\section*{Upper bound on inductive power transfer with electron inertia}

An inductive source can be described as a transformer whose secondary winding is the plasma. The drive current heats the coil as well as the plasma, and the transfer efficiency $\eta$ is the mean power dissipated in the plasma divided by the mean power entering the coil terminals. The six problems below build the upper bound
\begin{equation}
\eta\le\eta_{\max}=\frac{1}{1+\dfrac{2\left(\sqrt{1+a^2}+a\right)}{k^2Q}},\qquad a=\frac{\omega}{\nu},
\label{eq:main}
\end{equation}
and find the plasma resistance that reaches it. The last problem applies it to a ferrite-coupled NF$_3$ remote source driven at 400 kHz.

\subsection*{Conventions}

\begin{itemize}
\item Phasors carry the time factor $e^{\mathrm{i}\omega t}$ and are peak amplitudes, so the mean power is $\tfrac12\mathrm{Re}(VI^*)$. The drive frequency is $f=\omega/2\pi$.
\item The coil has inductance $L_c$ and series resistance $R_c$. Its quality factor without plasma is $Q=\omega L_c/R_c$. Winding and core losses are both contained in $R_c$, which is taken as independent of the plasma.
\item The plasma loop has geometric inductance $L_g$, defined by the magnetic flux its current drives through the loop, core included. The mutual inductance is $M=k\sqrt{L_cL_g}$ with $0<k<1$. The core is linear.
\item Electrons lose momentum at a constant collision frequency $\nu$.
\end{itemize}

\subsection*{Problem 1: The impedance of the plasma path}

A plasma loop has length $\ell$, cross section $A$ and uniform electron density $n$. The current is uniform over the cross section, and ion and displacement currents are left out. Find the impedance that the electrons present to an electric field along the loop, and then the full impedance $Z_2$ of the secondary circuit.

\paragraph{Solution.} The mean electron velocity $v$ obeys $m\dot v=-eE-m\nu v$. With the current density $J=-nev$ this becomes
\begin{equation}
\dot J+\nu J=\frac{ne^2}{m}E .
\label{eq:drude}
\end{equation}
For phasors, $\dot J=\mathrm{i}\omega J$, so $J=\sigma E$ with $\sigma=ne^2/[m(\nu+\mathrm{i}\omega)]$. The voltage along the path is $E\ell$ and the current is $JA$. Their ratio is
\begin{equation}
\frac{\ell}{\sigma A}=R_p(1+\mathrm{i}a),\qquad R_p=\frac{\ell m\nu}{ne^2A}.
\label{eq:rp}
\end{equation}
The imaginary part is the reactance of an inductance $L_e=R_p/\nu$. It stores the kinetic energy of the electron drift and is separate from $L_g$, which stores magnetic energy. Adding the geometric reactance gives
\begin{equation}
Z_2=R_p+\mathrm{i}\left(\omega L_g+aR_p\right).
\label{eq:z2}
\end{equation}
At fixed $\nu$, both $R_p$ and $L_e$ vary as $1/n$. A change of density therefore moves them together and leaves $a$ unchanged.

\subsection*{Problem 2: What the coil sees}

Find the resistance that the plasma adds to the coil circuit, and express $\eta$ through it.

\paragraph{Solution.} With coil current $I_c$ and plasma current $I_p$, the two loop equations are
\begin{align}
V&=(R_c+\mathrm{i}\omega L_c)I_c+\mathrm{i}\omega M I_p,\\
0&=\mathrm{i}\omega M I_c+Z_2I_p .
\end{align}
The second gives $I_p=-\mathrm{i}\omega MI_c/Z_2$. Inserted into the first, it yields
\begin{equation}
\frac{V}{I_c}=R_c+\mathrm{i}\omega L_c+\frac{\omega^2M^2}{Z_2}.
\end{equation}
The real part of the last term is the reflected resistance,
\begin{equation}
R_r=\frac{\omega^2M^2R_p}{R_p^2+(\omega L_g+aR_p)^2}.
\label{eq:rr}
\end{equation}
The plasma power is $\tfrac12R_p|I_p|^2=\tfrac12R_p\,\omega^2M^2|I_c|^2/|Z_2|^2=\tfrac12R_r|I_c|^2$, and the coil loss is $\tfrac12R_c|I_c|^2$. Hence
\begin{equation}
\eta=\frac{R_r}{R_r+R_c}=\frac{1}{1+R_c/R_r}.
\label{eq:eta}
\end{equation}
The ratio $R_c/R_r$ is the coil loss per unit of plasma power. The rest of the page makes this ratio as small as possible.

\subsection*{Problem 3: Removing the circuit values}

Show that $R_c/R_r$ depends on $k^2Q$, on $a$ and on the scaled resistance $r=R_p/(\omega L_g)$, and on nothing else.

\paragraph{Solution.} From the definitions of $k$ and $Q$,
\begin{equation}
\omega^2M^2=k^2(\omega L_c)(\omega L_g)=k^2QR_c\,\omega L_g .
\end{equation}
Put this and $R_p=r\omega L_g$ into \eqref{eq:rr}. The factors $(\omega L_g)^2$ cancel, which leaves
\begin{equation}
\frac{R_c}{R_r}=\frac{r^2+(1+ar)^2}{k^2Q\,r}=\frac{g(r)}{k^2Q},\qquad
g(r)=(1+a^2)r+2a+\frac1r .
\label{eq:g}
\end{equation}
Each term of $g$ has a reading. The term $1/r$ grows when the plasma resistance is small: the induced current is then limited by $\omega L_g$ and dissipates little. The term $(1+a^2)r$ grows when the resistance is large and the electron impedance throttles the current. The term $2a$ comes from the cross product of the two reactances and does not depend on $r$, so no choice of density removes it.

\subsection*{Problem 4: The best plasma resistance}

Hold $\omega$, $\nu$, $k$ and $Q$ fixed and let $R_p$ take any positive value. Find the largest efficiency and the resistance at which it occurs.

\paragraph{Solution.} Completing the square in \eqref{eq:g} gives
\begin{equation}
g(r)=\left(\sqrt{(1+a^2)\,r}-\frac{1}{\sqrt r}\right)^2+2\sqrt{1+a^2}+2a .
\label{eq:square}
\end{equation}
The square is never negative, and it vanishes at the single point $r=1/\sqrt{1+a^2}$. So the minimum of $g$ is $2(\sqrt{1+a^2}+a)$, and \eqref{eq:eta} turns into the bound \eqref{eq:main}. It is reached at
\begin{equation}
R_p^*=\frac{\omega L_g}{\sqrt{1+a^2}} .
\label{eq:rstar}
\end{equation}
Written as $|R_p^*(1+\mathrm{i}a)|=\omega L_g$, the condition says that the electron impedance matches the geometric reactance in magnitude. By \eqref{eq:rp}, the density that meets it is
\begin{equation}
n^*=\frac{\ell m\nu\sqrt{1+a^2}}{e^2A\,\omega L_g}.
\label{eq:nstar}
\end{equation}

\subsection*{Problem 5: The price of inertia, and a tempting error}

(a) By what factor does inertia raise the smallest coil loss per unit of plasma power, and at which $a$ has it doubled? (b) How does the loss grow when $R_p=xR_p^*$? (c) A colleague lumps $L_g+L_e$ into one inductance, treats it as constant and concludes that the best point is $R_p=\omega(L_g+L_e)$. What does this rule cost?

\paragraph{Solution.} (a) The factor is
\begin{equation}
S(a)=\sqrt{1+a^2}+a=e^{\operatorname{arsinh}a},
\label{eq:s}
\end{equation}
which equals 1 at $a=0$ and rises with $a$. Solving for $a$ gives $a=\tfrac12(S-1/S)$, so the loss ratio has doubled at $a=3/4$. Since $S\ge1$, the value $1/[1+2/(k^2Q)]$ bounds the efficiency for every collision frequency.

(b) Put $r=x/\sqrt{1+a^2}$ into \eqref{eq:g}:
\begin{equation}
\frac{R_c}{R_r}=\frac{\sqrt{1+a^2}\,(x+1/x)+2a}{k^2Q}.
\label{eq:mismatch}
\end{equation}
The expression is unchanged under $x\to1/x$. A density too high by some factor costs as much as one too low by the same factor.

The smallest coil loss rises and moves to lower plasma resistance as $a$ grows, and it doubles from $g=2$ at $a=0$ to $g=4$ at $a=3/4$. Plotted is $g(r)=k^2Q\,R_c/R_r$ from \eqref{eq:g}, with $a$ held at 0, 3/4 and 2. On the logarithmic resistance axis each curve is symmetric about its minimum.

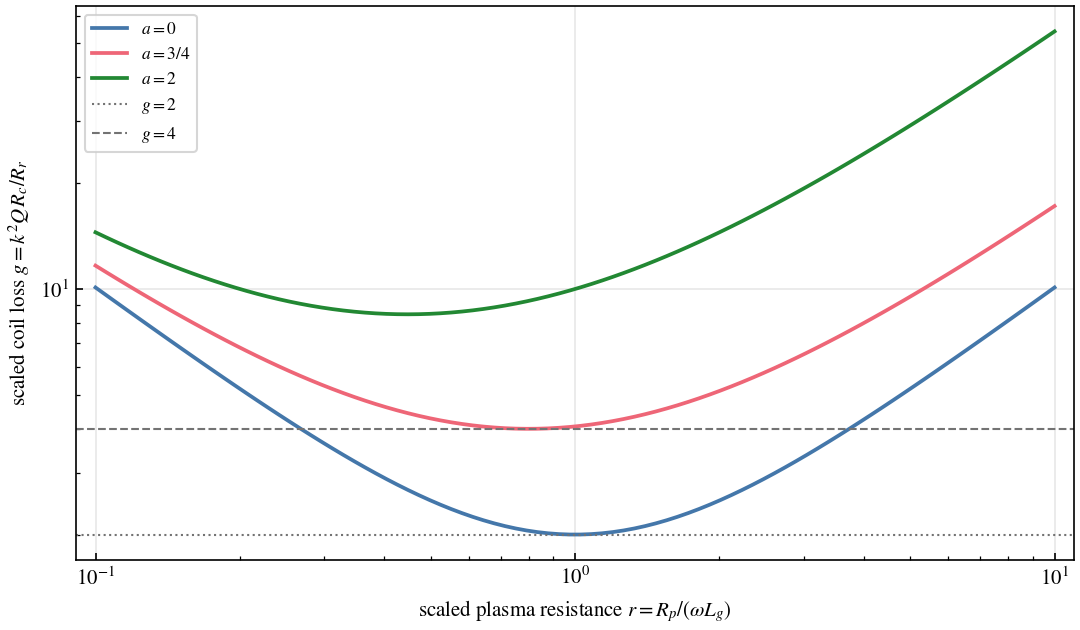

(c) In scaled form the rule reads $r=1+ar$, or $r=1/(1-a)$. For $a\ge1$ it has no positive solution. For $0<a<1$, inserting it into \eqref{eq:g} gives
\begin{equation}
g=\frac{1+a^2}{1-a}+2a+(1-a)=\frac{2}{1-a}.
\end{equation}
This exceeds the minimum $2S$, because $1-a$ differs from $\sqrt{1+a^2}$ for every $a>0$. At $a=1/2$ the coil loss per unit of plasma power is 1.24 times its smallest value. The error lies in holding $L_e$ constant while $R_p$ varies, although $L_e=R_p/\nu$.

\subsection*{Problem 6: A ferrite-coupled NF$_3$ remote source}

A remote source runs on NF$_3$ at 400 kHz with coupling $k=$ 0.95, and 6 kW enter the coil terminals. Treat it as a model system with these assumed parameters:

\begin{center}
\begin{tabular}{ll}
Quantity & Assumed value\\ \hline
Quality factor $Q$, core loss included & 50\\
Electron collision frequency $\nu$ & 5 × 10⁹ s$^{-1}$\\
Geometric reactance $\omega L_g$ & 5 $\Omega$\\
Loop length $\ell$ & 50 cm\\
Cross section $A$ (circular) & 20 cm$^2$
\end{tabular}
\end{center}

Find the efficiency bound, the operating point that reaches it and the part played by inertia. Then find the efficiency at a density four times too high or too low, and the $Q$ needed for a bound of 0.98.

\paragraph{Solution.} \emph{Bound.} The inertia parameter is $a=2\pi f/\nu=$ 5.03 × 10⁻⁴. With $k^2Q=$ 45.1, equation \eqref{eq:main} gives
\begin{center}
$\eta_{\max}=$ 0.9575.
\end{center}
At this point the coil and core dissipate 255 W of the input.

\emph{Operating point.} From \eqref{eq:rstar}, $R_p^*=$ 5.00 $\Omega$. From \eqref{eq:nstar}, the electron density is $n^*=$ 8.87 × 10¹² cm$^{-3}$.

\emph{Check of the premises.} At $n^*$ the conductivity without inertia is $\sigma_0=n^*e^2/(m\nu)$. The corresponding skin depth at a plane surface, $\sqrt{2/(\mu_0\omega\sigma_0)}$, is 11.3 cm. It is larger than the tube radius of 2.52 cm, in line with the uniform current assumed in Problem 1. The ratio of displacement to conduction current, $\omega\varepsilon_0/\sigma_0$, is 4.45 × 10⁻⁷, so leaving out the displacement current is consistent too.

\emph{Inertia.} Setting $a=0$ in \eqref{eq:main} raises the bound by 2.04 × 10⁻⁵. By Problem 5, inertia would double the smallest loss ratio at $\nu=4\omega/3=$ 3.35 × 10⁶ s$^{-1}$. The assumed collision frequency is 1490 times higher. In this model the bound is therefore set by $k^2Q$, and inertia contributes a correction of relative size $S-1=$ 5.03 × 10⁻⁴ to the loss ratio.

\emph{Wrong density.} For $x=4$ or $x=1/4$, equation \eqref{eq:mismatch} gives $\eta=$ 0.914. The coil and core then take 517 W at the same input power.

\emph{Required quality factor.} Solving \eqref{eq:main} for $Q$ gives
\begin{equation}
Q=\frac{2\left(\sqrt{1+a^2}+a\right)}{k^2}\,\frac{\eta_{\max}}{1-\eta_{\max}} .
\end{equation}
A bound of 0.98 needs $Q=$ 109. With a smaller $Q$ at the same $k$ and $a$, no plasma density reaches that efficiency. With this $Q$, the density $n^*$ does.